> "The current has been divided by the bath rate $\gamma$, so the plot can no longer tell us what $\gamma$ was."

The plot is for a chain of $n$ quantum spins with exchange energy $J$, coupled equally in all directions (an isotropic Heisenberg chain). The left bath only flips spins up, the right bath only flips them down, both at rate $\gamma$. The current $j$ counts the flips carried through per second in the exact steady state of this idealized model, which has no dephasing or spin loss inside the chain.

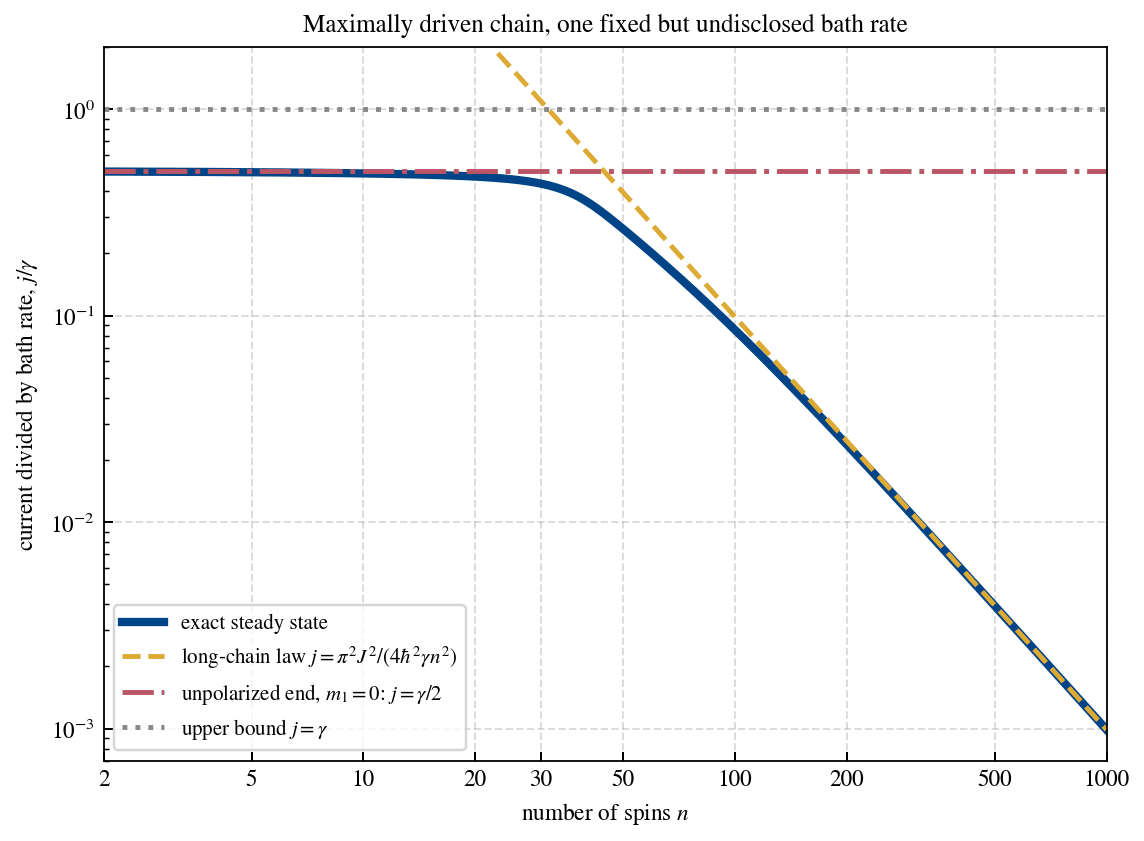

On the blue plateau at the left, the claim nearly holds. The first spin is down about half the time, so the bath can act about half the time, and $j/\gamma\approx 1/2$. Another weak bath would give almost the same plateau.

The bend is what gives the rate away. In longer chains the first spin is mostly up already, which blocks injection, and blue joins the yellow dashed law. Divided by $\gamma$, that law reads

$$\frac{j}{\gamma}=\frac{\pi^2}{4n^2}\left(\frac{J}{\hbar\gamma}\right)^2 .$$

The bath rate is still there, compared with the spins' own rate $J/\hbar$. Find the length $n_\times$ where the yellow line crosses the salmon one. Setting the law equal to $1/2$ gives

$$\frac{J}{\hbar\gamma}=\frac{\sqrt2}{\pi}\,n_\times .$$

Put in your reading, then test it at the far end of the blue curve, where $j/\gamma\approx10^{-3}$ at $n=1000$:

$$\frac{J}{\hbar\gamma}\approx\frac{2\times1000}{\pi}\sqrt{10^{-3}}\approx 20 .$$

The two results should agree within reading error. The hidden bath is therefore weak: $\hbar\gamma/J\approx0.05$.

What the division did remove is the unit of time. The shape fixes $\gamma$ only as a fraction of $J/\hbar$; once $J$ is known, the rate follows. For $J=1$ meV, $J/\hbar$ is about $1519\ \text{ns}^{-1}$, and $\gamma$ comes out near $76\ \text{ns}^{-1}$.